## Surface Green's function of a chain and the light end-atom mode

### Premises and conventions

A semi-infinite harmonic chain has sites $n=0,1,2,\dots$, and site 0 is its free end. Neighbouring sites are joined by equal springs of constant $K$. All masses equal $m$, except that the end mass may be $m'=rm$ with $r>0$. Displacements $u_n$ vary in time as $e^{-i\omega t}$, and

$$z=\omega^2,\qquad \kappa=\frac{K}{m},\qquad \omega_m^2=4\kappa .$$

The equations of motion are

$$r z\,u_0=\kappa(u_0-u_1),\qquad z\,u_n=\kappa(2u_n-u_{n-1}-u_{n+1})\quad(n\ge 1). \tag{1}$$

First let $r=1$. The dynamical matrix $D$ then has $D_{00}=\kappa$, $D_{nn}=2\kappa$ for $n\ge1$, and $D_{n,n+1}=D_{n+1,n}=-\kappa$. The surface Green's function is

$$g(z)=\left[(z-D)^{-1}\right]_{00}.$$

The end-site density $\rho(\omega)$ weights each mode by its normalised squared amplitude at site 0. Since $\delta(\omega^2-\omega_s^2)=\delta(\omega-\omega_s)/(2\omega)$ for positive frequencies,

$$\rho(\omega)=-\frac{2\omega}{\pi}\,\mathrm{Im}\,g(\omega^2+i0). \tag{2}$$

The spectrum of $D$ is bounded, because

$$0\le\sum_{n,l}u_nD_{nl}u_l=\kappa\sum_{n\ge0}(u_n-u_{n+1})^2\le2\kappa\sum_{n\ge0}(u_n^2+u_{n+1}^2)\le4\kappa\sum_{n\ge0}u_n^2 .$$

It therefore lies in $[0,\omega_m^2]$, and $g$ is analytic outside this segment.

### The quadratic equation from self-similarity

Remove site 0 but keep the spring that held site 1 to it, with the far end of that spring fixed. What remains is a chain with every diagonal element equal to $2\kappa$. Let $h(z)$ be the Green's function at its first site. The fixed spring adds $\kappa u^2$ for the first site to the quadratic form, and that site otherwise contributes at most $2\kappa u^2$, so this spectrum also lies in $[0,\omega_m^2]$.

Block inversion of $z-D$ eliminates all sites beyond the first. For the free chain it gives

$$\frac1g=z-\kappa-\kappa^2h. \tag{3}$$

Removing the first site of the fixed-end chain leaves another copy of the same chain. This is the self-similarity, and it gives

$$\frac1h=z-2\kappa-\kappa^2h. \tag{4}$$

Subtracting (4) from (3) yields $1/g-1/h=\kappa$, hence $h=g/(1-\kappa g)$. Inserting this in (3) and multiplying by $g(1-\kappa g)$,

$$1-\kappa g=(z-\kappa)g(1-\kappa g)-\kappa^2g^2=(z-\kappa)g-\kappa z g^2 ,$$

so that

$$\kappa z\,g^2-z\,g+1=0. \tag{5}$$

The roots are $\left[1\pm\sqrt{1-4\kappa/z}\right]/(2\kappa)$. They are distinct outside the segment $[0,\omega_m^2]$, and $g$ is continuous there, so one sign holds throughout. As $|z|\to\infty$, the definition requires $g\to1/z$, which selects the minus sign:

$$g(z)=\frac{2}{\omega_m^2}\,(1-s),\qquad s=\sqrt{1-\frac{\omega_m^2}{z}},\qquad \mathrm{Re}\,s>0 \text{ off the segment}. \tag{6}$$

### The end-site density

For $0<\omega<\omega_m$ and $z=\omega^2+i0$, the quantity $1-\omega_m^2/z$ is negative with an infinitesimal positive imaginary part. Its principal root is

$$s=i\sigma,\qquad \sigma=\sqrt{\frac{\omega_m^2}{\omega^2}-1}.$$

Equation (6) gives $\mathrm{Im}\,g=-2\sigma/\omega_m^2$, and (2) becomes

$$\boxed{\rho(\omega)=\frac{4}{\pi\omega_m}\sqrt{1-\frac{\omega^2}{\omega_m^2}}\,,\qquad 0<\omega<\omega_m.} \tag{7}$$

With $x=\omega/\omega_m$, the integral of $\rho$ is $4/\pi$ times the area $\pi/4$ of a quarter disc, which is 1.

### The mode bound to a light end mass

Now let $r$ be arbitrary and positive. A bound mode is a non-zero solution of (1) with finite $\sum_n u_n^2$. Inside the chain, a solution $u_n\propto\lambda^n$ requires

$$\lambda+\frac1\lambda=2-\frac z\kappa . \tag{8}$$

The two roots have product 1. The possible ranges of $z$ are as follows.

- For $0<z<\omega_m^2$ the roots are distinct and have modulus 1, so no combination of them decays.
- For $z=0$ or $z=\omega_m^2$ the root is double, $\lambda=\pm1$. The solutions $(a+bn)\lambda^n$ do not decay either.
- Negative $z$ is excluded because the potential energy is not negative.

A bound mode therefore needs $z>\omega_m^2$, where $s$ is real and $0<s<1$.

The equations for $n\ge1$ describe the fixed-end chain driven by $u_0$. Their square-summable solution has

$$u_1=-\kappa h\,u_0. \tag{9}$$

If $u_0$ vanished, the whole solution would vanish, so $u_0\ne0$. Inserting (9) in the end equation gives $rz=\kappa+\kappa^2h$. By (3) the right side equals $z-1/g$, and the condition becomes

$$(1-r)\,z\,g(z)=1. \tag{10}$$

From (6), $z=\omega_m^2/(1-s^2)$ and hence $zg=2/(1+s)$. Condition (10) reduces to

$$s=1-2r. \tag{11}$$

Since $0<s<1$, a solution exists if and only if $0<r<1/2$. Its frequency follows from $1-s^2=4r(1-r)$:

$$\boxed{\omega_b^2=\frac{\omega_m^2}{4r(1-r)}\,,\qquad 0<r<\tfrac12.} \tag{12}$$

For the decay, (6) gives $\kappa g=(1-s)/2$, and thus $\kappa h=\kappa g/(1-\kappa g)=(1-s)/(1+s)$. The argument leading to (9) applies again after each further site is removed, so every ratio $u_{n+1}/u_n$ equals

$$\boxed{\lambda=-\kappa h=-\frac{r}{1-r}\,.} \tag{13}$$

The minus sign means that neighbours move in antiphase. At $r=1/2$ the factor reaches $-1$ and the frequency reaches $\omega_m$, so the mode merges with the band edge.

How light must the end mass be for the bound mode to stand clearly above the band? The plot shows $\omega_b/\omega_m$ from (12) against the mass ratio $r$, with $K$ and $m$ held fixed. Just below $r=1/2$ the mode stays close to the band top, because the curve meets it with zero slope, and it rises steeply only when the end mass is much lighter.

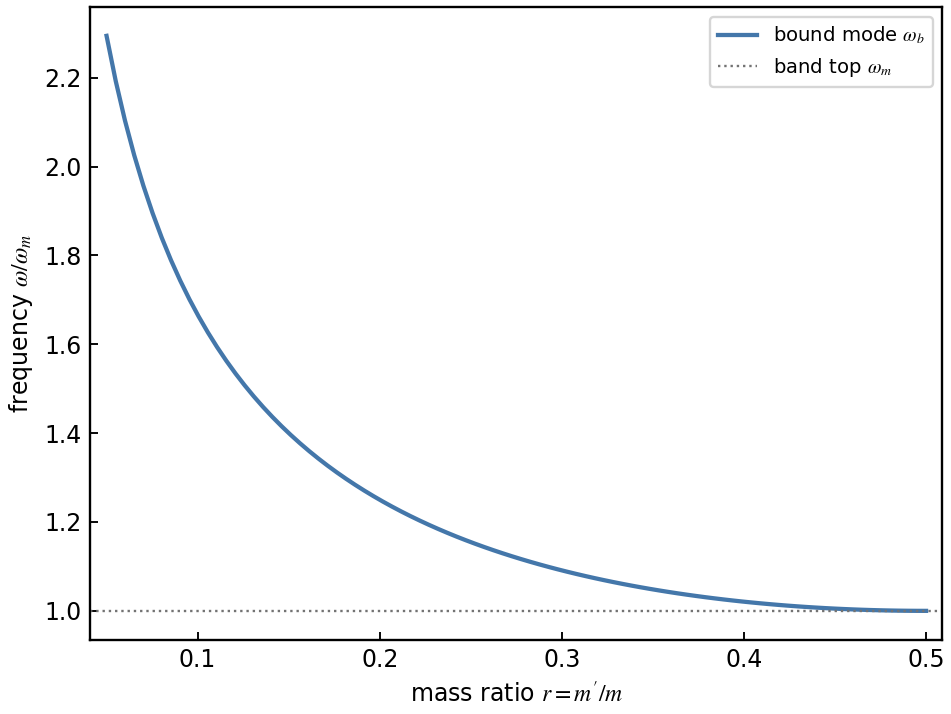

### Weight of the mode on the end atom

In mass-weighted coordinates $\sqrt{m_n}\,u_n$, with $m_n$ the mass at site $n$, the end elements of the dynamical matrix are $\kappa/r$ and $-\kappa/\sqrt r$. Block inversion together with (3) gives the end Green's function

$$G_r=\frac{r}{rz-\kappa-\kappa^2h}=\frac{r}{1/g-(1-r)z}=\frac{2r}{z\,[\,s-(1-2r)\,]}. \tag{14}$$

The residue of its pole is the share $P=m'u_0^2/\sum_n m_nu_n^2$ of the end atom in the mode. Differentiating $s^2=1-\omega_m^2/z$ gives $z\,ds/dz=(1-s^2)/(2s)$, so for $r<1/2$

$$P=\frac{4rs}{1-s^2}\bigg|_{s=1-2r}=\frac{1-2r}{1-r}. \tag{15}$$

The band must hold the rest. Setting $s=i\sigma$ in (14) and using $G_r$ in place of $g$ in (2) gives the end density in the band,

$$\rho_r(\omega)=\frac{4r}{\pi\omega_m}\,\frac{\sqrt{1-x^2}}{1-ax^2},\qquad a=4r(1-r),\quad x=\frac{\omega}{\omega_m}. \tag{16}$$

For $r=1$ this is (7). For $r\ne1$, put $x=\sin\theta$ and write

$$\frac{\cos^2\theta}{1-a\sin^2\theta}=\frac1a\left[1-\frac{1-a}{1-a\sin^2\theta}\right].$$

The substitution $t=\tan\theta$ gives, for $a<1$,

$$\int_0^{\pi/2}\frac{d\theta}{1-a\sin^2\theta}=\int_0^\infty\frac{dt}{1+(1-a)t^2}=\frac{\pi}{2\sqrt{1-a}} .$$

With $\sqrt{1-a}=|1-2r|$, the band weight is

$$\int_0^{\omega_m}\rho_r\,d\omega=\frac{2r}{a}\,\bigl(1-|1-2r|\bigr)=\begin{cases} r/(1-r), & r<1/2,\\ 1, & r\ge1/2.\end{cases} \tag{17}$$

The value at $r=1/2$, where $a=1$, follows directly from (16), whose integrand is then $(2/\pi)/\sqrt{1-x^2}$ in the variable $x$. For $r<1/2$, adding (15) and (17) gives 1. For $r\ge1/2$, the band exhausts the end-site weight.

### Illustration: a Cu monolayer on Au(111)

**Mapping to the chain.** Consider motion with zero wavevector parallel to the surface, so that each atomic plane moves rigidly. The model assumes one Cu atom per Au surface atom, placed in the threefold hollows that continue the fcc stacking. The threefold axis then survives, and the force matrices between planes commute with the rotation about it. Displacements along the surface normal therefore decouple from those parallel to the surface. The model further assumes that forces act between adjacent planes only and that the Cu–Au interplanar constant equals the Au–Au one. Normal motion then obeys (1), with $K$ counted per surface atom, $m$ the mass of Au and $m'$ that of Cu.

**Interplanar constant.** For a plane wave along the unit vector $\mathbf n$ in a cubic crystal, the Christoffel matrix has diagonal elements $C_{44}+(C_{11}-C_{44})n_i^2$ and off-diagonal elements $(C_{12}+C_{44})n_in_j$. Along [111], $n_i^2=1/3$, and the longitudinal vector $(1,1,1)$ has the eigenvalue

$$C_L=\frac{C_{11}+2C_{12}+4C_{44}}{3}.$$

Let $d$ be the plane spacing, $A$ the area per atom in a plane and $q$ the wavevector along the normal. Inside the chain, $\omega^2=2\kappa(1-\cos qd)$, which tends to $Kq^2d^2/m$ for small $qd$. The continuum gives $\omega^2=C_Lq^2/\varrho$ with mass density $\varrho=m/(Ad)$. Equating the two gives $K=C_LA/d$. For nearest-neighbour distance $b$, fcc geometry has $A=\sqrt3\,b^2/2$ and $d=\sqrt{2/3}\,b$, so

$$K=\frac{3b}{2\sqrt2}\,C_L .$$

**Numbers.** The compiled room-temperature constants of Au listed by D. N. Blaschke are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa. They give $C_L=$ 229 GPa. With an assumed distance $b=$ 0.29 nm, the interplanar constant is $K=$ 70.4 N/m. The masses are 63.546 amu for Cu and 196.967 amu for Au.

| Quantity of the model | Value |
|---|---|
| mass ratio $r$ | 0.323 |
| band top $\omega_m/2\pi$ | 4.67 THz |
| bound mode $\omega_b/2\pi$ | 4.99 THz |
| ratio $\omega_b/\omega_m$ | 1.07 |
| decay factor $\lambda$ per plane | −0.476 |
| share $P$ of the Cu plane in the mode | 0.524 |

The mass ratio is below $1/2$, so the model monolayer binds a mode above the band of normal vibrations, and more than half of the mode's weight lies on the Cu plane. The ratio $\omega_b/\omega_m$, the decay factor and the share depend on $r$ alone. The assumed distance $b$ enters the two absolute frequencies through $K$, and both scale as $\sqrt b$.